\section*{The missing gap on the hexagonal face of an hcp crystal}

\paragraph{Premises.}
The electrons are independent and spinless, with $H=\mathbf p^2/2m+V(\mathbf r)$ and $V$ real, bounded and lattice periodic. The primitive vectors obey $|\mathbf a_1|=|\mathbf a_2|=a$, $\mathbf a_1\cdot\mathbf a_2=-a^2/2$, and $\mathbf a_3=c\,\hat{\mathbf z}$ is normal to both. Identical atoms sit at $0$ and at
\begin{equation}
\vec\tau=\frac13\mathbf a_1+\frac23\mathbf a_2+\frac12\mathbf a_3 .
\label{tau}
\end{equation}
Each atom contributes the same spherical potential $u(|\mathbf r|)$, whose Fourier integral converges. Reciprocal vectors are $\mathbf G=h\mathbf b_1+k\mathbf b_2+l\mathbf b_3$ with $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$, and $(hkl)$ stands for the four-index symbol $(hkil)$ with $i=-h-k$. The subscript $\parallel$ marks the part of a vector in the basal plane. The hexagonal face is the plane $k_z=\pi/c$ of the Brillouin zone, with centre A, corners H and edge midpoints L.

\paragraph{``The second atom is at $(1/3,2/3,1/2)$.''}
This holds for basal axes that enclose the angle $2\pi/3$. Then $|x\mathbf a_1+y\mathbf a_2|^2=a^2(x^2+y^2-xy)$, and $\vec\tau_\parallel$ has the squared distance $a^2/3$ from each of the sites $0$, $\mathbf a_2$ and $\mathbf a_1+\mathbf a_2$. The second atom therefore lies over the centre of a triangle. The selection rule below belongs to this choice of axes.

\paragraph{``The potential carries a structure factor.''}
Define $V_{\mathbf G}=\Omega^{-1}\int_{\rm cell}V\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r$, where $\Omega$ is the cell volume. Insert $V=\sum_{\mathbf R}[u(\mathbf r-\mathbf R)+u(\mathbf r-\mathbf R-\vec\tau)]$. Since $e^{-i\mathbf G\cdot\mathbf R}=1$, the sum over cells turns the cell integral into an integral over all space. Shifting the origin of the second term by $\vec\tau$ gives
\begin{equation}
V_{\mathbf G}=S_{\mathbf G}\,u_{\mathbf G},\qquad
S_{\mathbf G}=\frac12\left(1+e^{-i\mathbf G\cdot\vec\tau}\right),\qquad
u_{\mathbf G}=\frac2\Omega\int u\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r .
\label{VG}
\end{equation}
The factor $\frac12$ in $S_{\mathbf G}$ is a normalisation, compensated by the $2$ in $u_{\mathbf G}$. From (\ref{tau}), $\mathbf G\cdot\vec\tau=2\pi[(h+2k)/3+l/2]$. Taking out the phase $e^{-i\mathbf G\cdot\vec\tau/2}$ leaves a cosine:
\begin{equation}
|S_{hkl}|=\left|\cos\pi\left(\frac{h+2k}{3}+\frac l2\right)\right| .
\label{S}
\end{equation}

\paragraph{``It vanishes for $h+2k=3n$ with $l$ odd.''}
A zero requires $(h+2k)/3+l/2=p+\frac12$ with integer $p$. Multiplication by 6 gives $2(h+2k)+3l=6p+3$, so 3 divides $h+2k$. Writing $h+2k=3n$ then gives $l=2(p-n)+1$, which is odd. Conversely, these two conditions make the argument of the cosine an odd multiple of $\pi/2$. All cases are:
\begin{center}
\begin{tabular}{lcc}
 & $l$ even & $l$ odd\\
$h+2k=3n$ & $|S|=1$ & $|S|=0$\\
$h+2k\neq 3n$ & $|S|=1/2$ & $|S|=\sqrt3/2$
\end{tabular}
\end{center}
In particular $V_{001}=0$, while $V_{002}=u_{002}$.

\paragraph{``So there is no gap on the face.''}
At this stage the statement is of first order. For $\mathbf k=(\mathbf k_\parallel,\pi/c)$ the plane waves with $q_z=\pi/c$ and $q_z=-\pi/c$ have the same kinetic energy $\varepsilon$ and differ by $\mathbf b_3$. If no other wave of the same $\mathbf k$ is degenerate with them, first-order degenerate perturbation theory diagonalises
\begin{equation}
\left(\begin{array}{cc}\varepsilon+V_0&V_{001}\\ V_{001}^*&\varepsilon+V_0\end{array}\right),
\qquad E_\pm=\varepsilon+V_0\pm|V_{001}| .
\label{two}
\end{equation}
The gap is $2|V_{001}|=0$. At a small distance $\delta$ from the face, $k_z=\pi/c+\delta$, the two waves have $q_z=\delta\pm\pi/c$, and their energies differ by
\begin{equation}
\frac{\hbar^2}{2m}\left[\left(\frac\pi c+\delta\right)^2-\left(\delta-\frac\pi c\right)^2\right]=\frac{2\pi\hbar^2}{mc}\,\delta .
\label{slope}
\end{equation}
To first order in $V$ the two bands thus cross linearly at the face.

\paragraph{``But two scatterings could replace the missing one.''}
The waves are also linked through an intermediate wave $\mathbf k+\mathbf G$, reached with $V_{h,k,l+1}$ and left with $V_{-h,-k,-l}$. With $\chi=2\pi(h+2k)/3$, (\ref{VG}) gives
\begin{equation}
S_{-h,-k,-l}\,S_{h,k,l+1}
=\frac14\left[1+(-1)^le^{i\chi}\right]\left[1-(-1)^le^{-i\chi}\right]
=\frac i2(-1)^l\sin\chi .
\label{path}
\end{equation}
This differs from zero whenever $h+2k$ is not a multiple of 3, so $V_{001}=0$ alone does not settle the second order. Now pair the intermediate wave $(h,k,l)$ with $(h,k,-1-l)$. Their $z$ components are $q_z=\pm(2l+1)\pi/c$, so their kinetic energies and energy denominators agree. The products of the factors $u_{\mathbf G}$ agree too, because $u$ is spherical and $|\mathbf G|$ is unchanged when $l$ or $(h,k)$ is reversed. The sign $(-1)^l$, however, changes to $(-1)^{-1-l}=-(-1)^l$. The two paths cancel, and so does the whole second-order coupling. This cancellation points to a symmetry.

\paragraph{``The crystal has a screw axis.''}
The operation needed is the twofold screw
\begin{equation}
\mathcal S:\quad(\mathbf r_\parallel,z)\longmapsto\left(\vec\tau_\parallel-\mathbf r_\parallel,\;z+\frac c2\right).
\label{screw}
\end{equation}
It takes the atom at $0$ to $\vec\tau$ and the atom at $\vec\tau$ to $c\,\hat{\mathbf z}$, which is a lattice site. It maps lattice vectors to lattice vectors, hence every atom to an atom, and a spherical $u$ is unaffected by the rotation. Therefore $V(\mathcal S\mathbf r)=V(\mathbf r)$.

The sixfold screw $6_3$ turns by $\pi/3$ and shifts by $c/2$, about the axis through $\mathbf d=\frac23\mathbf a_1+\frac13\mathbf a_2$. Its cube turns by $\pi$ and shifts by $3c/2$, taking $\mathbf r_\parallel$ to $2\mathbf d-\mathbf r_\parallel=\mathbf a_1+\vec\tau_\parallel-\mathbf r_\parallel$. That is $\mathcal S$ followed by the lattice translation $\mathbf a_1+\mathbf a_3$. Combined with time reversal, a single $6_3$ step sends $\mathbf k_\parallel$ to minus its image under a turn by $\pi/3$. At a general point of the face this is a different Bloch vector, so the single step gives no degeneracy there. The cube does, as shown next.

\paragraph{``$V_{001}=0$ by symmetry.''}
Replace $V(\mathbf r)$ by $V(\mathcal S\mathbf r)$ in the definition of $V_{00l}$ and take $\mathcal S\mathbf r$ as the new variable. The shift $c/2$ yields
\begin{equation}
V_{00l}=e^{i\pi l}\,V_{00l},
\label{ext}
\end{equation}
hence $V_{00l}=0$ for odd $l$. This step used the invariance of $V$ under $\mathcal S$ and no division into atomic potentials.

\paragraph{``Screw times time reversal keeps $\mathbf k$.''}
For spinless electrons time reversal $\Theta$ is complex conjugation. Define $A=\Theta\mathcal S$ on functions by
\begin{equation}
(A\psi)(\mathbf r)=\psi^*(\mathcal S^{-1}\mathbf r),\qquad
\mathcal S^{-1}\mathbf r=\left(\vec\tau_\parallel-\mathbf r_\parallel,\;z-\frac c2\right).
\label{A}
\end{equation}
Let $\psi$ be a Bloch function, $\psi(\mathbf r+\mathbf R)=e^{i\mathbf k\cdot\mathbf R}\psi(\mathbf r)$, and let $\mathbf R=(\mathbf R_\parallel,nc)$. Adding $\mathbf R$ to $\mathbf r$ adds $(-\mathbf R_\parallel,nc)$ to $\mathcal S^{-1}\mathbf r$, so $A\psi$ acquires the factor $e^{i\mathbf k_\parallel\cdot\mathbf R_\parallel-ik_znc}$. For $k_z=\pi/c$ one has $e^{-i\pi n}=e^{i\pi n}$, and the factor is $e^{i\mathbf k\cdot\mathbf R}$. Thus $A\psi$ has the same $\mathbf k$ for every $\mathbf k_\parallel$. Since $V$ is real and invariant under $\mathcal S$, and $\mathbf p^2$ is real and invariant under rotations and translations, $A$ commutes with $H$.

\paragraph{``It squares to $-1$.''}
Conjugating twice does nothing, and $\mathcal S^{-2}\mathbf r=\mathbf r-c\,\hat{\mathbf z}$. Hence
\begin{equation}
(A^2\psi)(\mathbf r)=\psi(\mathbf r-c\,\hat{\mathbf z})=e^{-ik_zc}\psi(\mathbf r)=-\psi(\mathbf r)
\qquad(k_z=\pi/c).
\label{minus}
\end{equation}
The minus sign comes from the Bloch phase of one full period $c$, not from spin.

\paragraph{``Therefore the bands stick in pairs.''}
Let $\langle f|g\rangle$ be the integral of $f^*g$ over one cell. For two Bloch functions of the same $\mathbf k$ on the face, $f^*g$ is lattice periodic and $\mathcal S$ preserves the lattice, so (\ref{A}) gives $\langle Af|Ag\rangle=\langle g|f\rangle$. Put $f=\psi$ and $g=A\psi$:
\begin{equation}
\langle A\psi|\psi\rangle=\langle A\psi|A^2\psi\rangle=-\langle A\psi|\psi\rangle
\quad\Longrightarrow\quad\langle A\psi|\psi\rangle=0 .
\label{kramers}
\end{equation}
So $\psi$ and $A\psi$ are orthogonal states with equal energy and equal $\mathbf k$. The orthogonal complement of this pair within the energy eigenspace is again mapped into itself by $A$, and the argument can be repeated until the eigenspace, which has finite dimension, is used up. Every level on the face has even multiplicity. With the bands numbered by increasing energy,
\begin{equation}
E_{2n-1}(\mathbf k_\parallel,\pi/c)=E_{2n}(\mathbf k_\parallel,\pi/c),\qquad n=1,2,\ldots,
\label{result}
\end{equation}
for all $\mathbf k_\parallel$, including the points H and L where more plane waves are degenerate. No weakness of $V$ was assumed.

\paragraph{``How does this look in the two-wave matrix?''}
Applied to a plane wave, (\ref{A}) gives
\begin{equation}
A\,e^{i(\mathbf q_\parallel\cdot\mathbf r_\parallel+q_zz)}
=e^{-i\mathbf q_\parallel\cdot\vec\tau_\parallel+iq_zc/2}\;
e^{i(\mathbf q_\parallel\cdot\mathbf r_\parallel-q_zz)} .
\label{pw}
\end{equation}
On the waves $q_z=\pi/c,-\pi/c$, in this order, $A$ is complex conjugation of the coefficients followed by the matrix
\begin{equation}
U=e^{-i\phi}\left(\begin{array}{cc}0&-i\\ i&0\end{array}\right),\qquad
\phi=\mathbf q_\parallel\cdot\vec\tau_\parallel,\qquad UU^*=-1 .
\label{U}
\end{equation}
For any Hermitian $2\times2$ matrix $M$, multiplication gives $UM^*U^\dagger=(\mathrm{tr}\,M)\,1-M$. If $M$ commutes with $A$, the left side equals $M$, so $M=\frac12(\mathrm{tr}\,M)\,1$. Both the off-diagonal coupling and the difference of the diagonal elements vanish. This covers (\ref{two}) and also the second-order matrix, whose off-diagonal part was found to cancel above.

\paragraph{``Put in numbers.''}
Take a model hcp wiring metal with assumed lattice parameters $a=$ 2.7~\AA{} and $c=$ 4.3~\AA{}. Its atoms are Gaussian wells, $u_{\mathbf G}=-U_0e^{-\sigma^2G^2/2}$, with assumed $U_0=$ 0.3~eV and $\sigma=$ 0.5~\AA{}. Energies are counted from the mean potential $V_0$. The free-electron energy at A is
\begin{equation}
E_{\rm A}=\frac{\hbar^2}{2m}\left(\frac{\pi}{c}\right)^2 ,
\label{EA}
\end{equation}
which equals 2.03~eV. If $S_{001}$ were 1, the first-order gap there would be $2|u_{001}|=$ 0.459~eV. The structure factor makes it zero. For the next reflection along the axis, $S_{002}=1$, and the waves $q_z=\pm2\pi/c$ are split in first order by $2|u_{002}|=$ 0.206~eV.

The wave number $k_z$ is varied across the face in the figure, at $\mathbf k_\parallel=0$ and with $c=$ 4.3~\AA{}, $U_0=$ 0.3~eV and $\sigma=$ 0.5~\AA{} held fixed; the curves are the energies of the two-wave model, with the kinetic energies on the diagonal. With the actual $S_{001}=0$ the two levels cross at A, whereas a structure factor of 1 would separate them there by 0.459~eV.

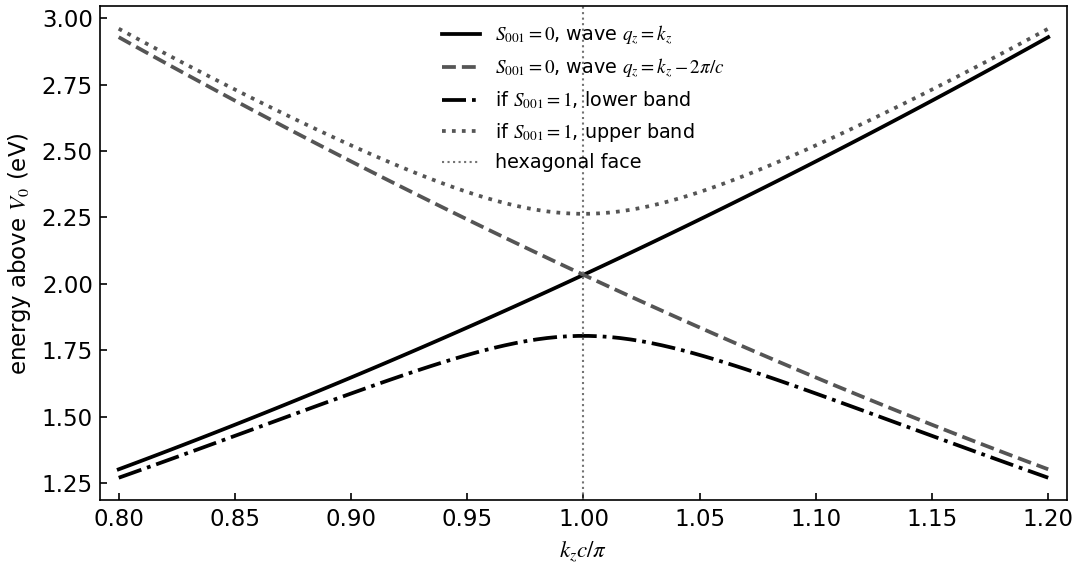

For a test away from symmetric points choose $\mathbf k=\kappa_1\mathbf b_1+\kappa_2\mathbf b_2+\frac12\mathbf b_3$ with $\kappa_1=$ 0.12 and $\kappa_2=$ 0.07. The vectors $\mathbf b_1,\mathbf b_2$ have length $4\pi/(\sqrt3\,a)$ and enclose the angle $\pi/3$, so the kinetic energies are
\begin{equation}
\frac{\varepsilon_{hkl}}{E_{\rm A}}=(2l+1)^2+\frac{16c^2}{3a^2}\left(x^2+y^2+xy\right),\qquad
x=\kappa_1+h,\quad y=\kappa_2+k .
\label{kin}
\end{equation}
Keep the 36 waves with $h,k\in\{-1,0,1\}$ and $l\in\{-2,-1,0,1\}$, coupled by $V_{\mathbf G-\mathbf G'}$. The set is closed under $l\to-1-l$, which by (\ref{pw}) is the action of $A$, so the truncated matrix keeps the pairing. Diagonalisation gives the four lowest levels
\begin{center}
\begin{tabular}{lcccc}
band & 1 & 2 & 3 & 4\\
energy (eV) & 2.79165 & 2.79165 & 19.0586 & 19.0586
\end{tabular}
\end{center}
which form two pairs, as (\ref{result}) requires.

As a control, multiply the potential of the second atom by $1+\eta$ with assumed $\eta=$ 0.1. The two atoms are then unequal and $\mathcal S$ is no longer a symmetry. The structure factor becomes $\frac12[1+(1+\eta)e^{-i\mathbf G\cdot\vec\tau}]$, which is $-\eta/2$ for $(001)$, and (\ref{two}) predicts a gap $\eta|u_{001}|=$ 0.0230~eV. The same diagonalisation now separates bands 1 and 2 by 0.0240~eV, which agrees with the first-order value to within a tenth.